# Secondary-electron escape from a deep Faraday cup

## Problem

A beam of P$^{2+}$ ions with a kinetic energy of 200 keV per ion enters a deep graphite Faraday cup. The cup is an unbiased straight cylinder with a flat base and an open mouth. Its reading sets the implant time. Secondary electrons that leave through the mouth falsify this reading.

| Quantity | Symbol | Value |
|---|---|---|
| Charge state of the ion | $q$ | 2 |
| Mouth radius | $a$ | 10 mm |
| Depth from base to mouth | $L$ | 60 mm |
| Current reading | $I_\mathrm{m}$ | 0.5 mA |
| Scanned area | $A$ | 1000 cm² |
| Set dose | $D_\mathrm{s}$ | 10¹⁴ cm⁻² |
| Electron yield per ion, assumed | $g$ | 3 |
| Range of this yield, assumed | $g_1$ to $g_2$ | 2 to 4 |

The yield counts the electrons that the base emits per incident ion. It is a model parameter for this ion, charge state and energy, so the results below are those of the model cup.

Find:

1. the fraction $f$ of the secondary electrons that escapes;
2. the relative error of the current reading, and the true ion current;
3. the dose implanted if the reading is taken at face value, and the corrected implant time;
4. the dose error that remains after the correction if $g$ lies anywhere in its assumed range;
5. the depth that keeps the current error at or below 1 % over this range, without any correction.

**Premises**

- All ions strike the centre of the base, arrive as P$^{2+}$ and stay in the cup.
- The electrons leave the base with a cosine distribution about its normal.
- No electric or magnetic field acts on the electrons, so they fly in straight lines.
- Base and wall form one conductor. The wall absorbs each electron that strikes it and emits none.
- No electrons enter from outside.
- The beam is steady. During the implant, the same number of ions per second is spread evenly over $A$.

**Conventions.** The current is positive when positive charge flows from the cup through the meter to ground. The elementary charge is $e =$ 1.602 × 10⁻¹⁹ C, and $q$ and $g$ are pure numbers.

## Solution

### 1. Escaping fraction

Let $\theta$ be the angle between an electron's path and the cup axis. The cosine law gives the probability per unit solid angle as $\cos\theta/\pi$. With $d\Omega = 2\pi\sin\theta\,d\theta$ for a ring of directions, its integral over the hemisphere is

$$\int_0^{\pi/2} 2\sin\theta\cos\theta\,d\theta = 1 ,$$

so the distribution is normalised.

A straight path from the centre of the base passes through the mouth if $\theta<\theta_\mathrm{m}$, where $\tan\theta_\mathrm{m}=a/L$. Hence

$$f=\int_0^{\theta_\mathrm{m}}2\sin\theta\cos\theta\,d\theta=\sin^2\theta_\mathrm{m}=\frac{a^2}{a^2+L^2}.$$

An integral over the mouth area confirms this. A ring of radius $r$ and width $dr$ in the mouth plane lies at a distance $\sqrt{L^2+r^2}$ from the source. It subtends the solid angle $2\pi r L\,dr/(L^2+r^2)^{3/2}$, and there $\cos\theta=L/\sqrt{L^2+r^2}$. Therefore

$$f=\int_0^a\frac{2L^2r\,dr}{(L^2+r^2)^2}=\frac{a^2}{a^2+L^2}.$$

For the given cup, $\theta_\mathrm{m}$ is 9.46 degrees, and

$$f=\frac{(10\ \text{mm})^2}{(10\ \text{mm})^2+(60\ \text{mm})^2}=0.0270.$$

Thus 2.70 % of the secondary electrons escape.

### 2. Current error

Let $\Phi$ be the number of ions that enter per second. Each ion brings the charge $+qe$. An electron that moves from the base to the wall leaves the total charge of the cup unchanged. An electron that escapes removes $-e$ and so leaves $+e$ behind. On average $gf$ electrons escape per ion.

In the steady state, the meter carries away the net charge that the cup gains per second:

$$I_\mathrm{m}=e\Phi(q+gf)=I_\mathrm{ion}(1+\varepsilon),\qquad I_\mathrm{ion}=qe\Phi,\qquad \varepsilon=\frac{gf}{q}.$$

The reading is too high by the fraction $\varepsilon$ of the true ion current. The charge state stands in the denominator because one escaping electron is compared with $q$ charges brought by the ion. Here

$$\varepsilon=\frac{3\times 0.0270}{2}=0.0405,$$

which is 4.05 %. The true ion current is

$$I_\mathrm{ion}=\frac{0.5\ \text{mA}}{1+0.0405}=0.481\ \text{mA}.$$

Division by $qe$ gives the ion rate, $\Phi =$ 1.50 × 10¹⁵ s⁻¹.

### 3. Dose error and corrected time

A controller that takes $I_\mathrm{m}$ for the ion current sets the time

$$t_\mathrm{s}=\frac{qeD_\mathrm{s}A}{I_\mathrm{m}}.$$

The charge $qeD_\mathrm{s}A$ is 32.0 mC. Division by 0.5 mA gives $t_\mathrm{s} =$ 64.1 s.

The dose implanted in this time is

$$D=\frac{\Phi t_\mathrm{s}}{A}=\frac{D_\mathrm{s}}{1+\varepsilon}.$$

This is 9.61 × 10¹³ cm⁻². The wafer is underdosed by the fraction

$$1-\frac{D}{D_\mathrm{s}}=\frac{\varepsilon}{1+\varepsilon},$$

or 3.90 %. A current reading that is too high thus ends the implant too early.

To reach the set dose, the time must be longer by the factor $1+\varepsilon$:

$$t_\mathrm{c}=t_\mathrm{s}(1+\varepsilon)=64.1\ \text{s}\times(1+0.0405)=66.7\ \text{s}.$$

### 4. Error left by the uncertain yield

The correction used $g=3$. Suppose that the yield is in fact $g'$. The same reading then corresponds to the ion rate $\Phi'=I_\mathrm{m}/[e(q+g'f)]$, and the time $t_\mathrm{c}$ gives the dose

$$D'=\frac{\Phi' t_\mathrm{c}}{A}=D_\mathrm{s}\,\frac{1+gf/q}{1+g'f/q}.$$

This dose falls as $g'$ rises, so the ends of the assumed range give the extreme errors:

- For $g'=g_1=2$, the dose is 1.32 % too high.
- For $g'=g_2=4$, the dose is 1.28 % too low.

### 5. Depth for a specified error

The error $\varepsilon$ rises with $g$, so the upper end $g_2$ determines the depth. Let $\varepsilon_\mathrm{max}$ be the permitted error. The condition

$$\frac{g_2}{q}\,\frac{a^2}{a^2+L^2}\le\varepsilon_\mathrm{max}$$

gives, for $g_2>q\varepsilon_\mathrm{max}$,

$$L\ge L_\mathrm{min}=a\sqrt{\frac{g_2}{q\,\varepsilon_\mathrm{max}}-1}.$$

With the mouth radius unchanged,

$$L_\mathrm{min}=10\ \text{mm}\times\sqrt{\frac{4}{2\times 0.01}-1}=141\ \text{mm}.$$

The depth $L$ is varied in the plot of the current error $\varepsilon$ for the assumed yield and both ends of its range, with $a=$ 10 mm and $q=$ 2 held fixed. The error falls as the cup gets deeper, and the curve for $g_2=$ 4 is the last to reach $\varepsilon_\mathrm{max}$, at $L_\mathrm{min}$. Beyond this depth all three curves lie below the permitted error.

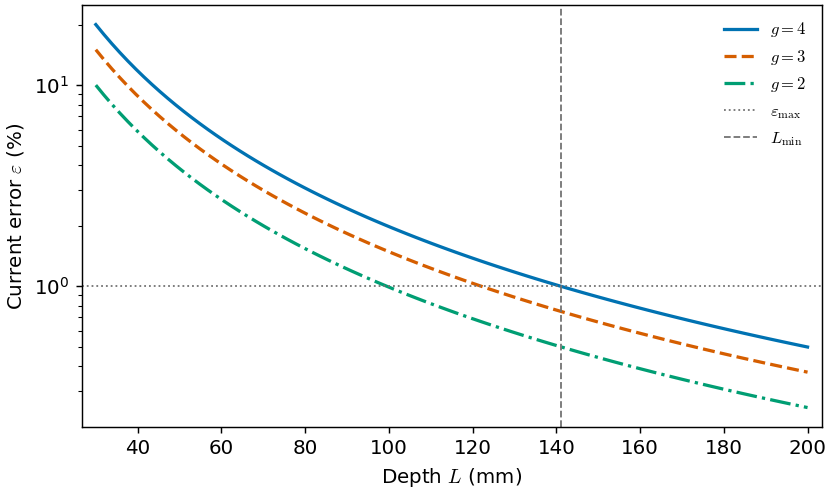

## Results

| Quantity | Value |
|---|---|
| Escaping fraction $f$ | 2.70 % |
| Current reading too high by | 4.05 % |
| True ion current | 0.481 mA |
| Underdose without correction | 3.90 % |
| Corrected implant time | 66.7 s |
| Depth for an error of at most 1 % | 141 mm |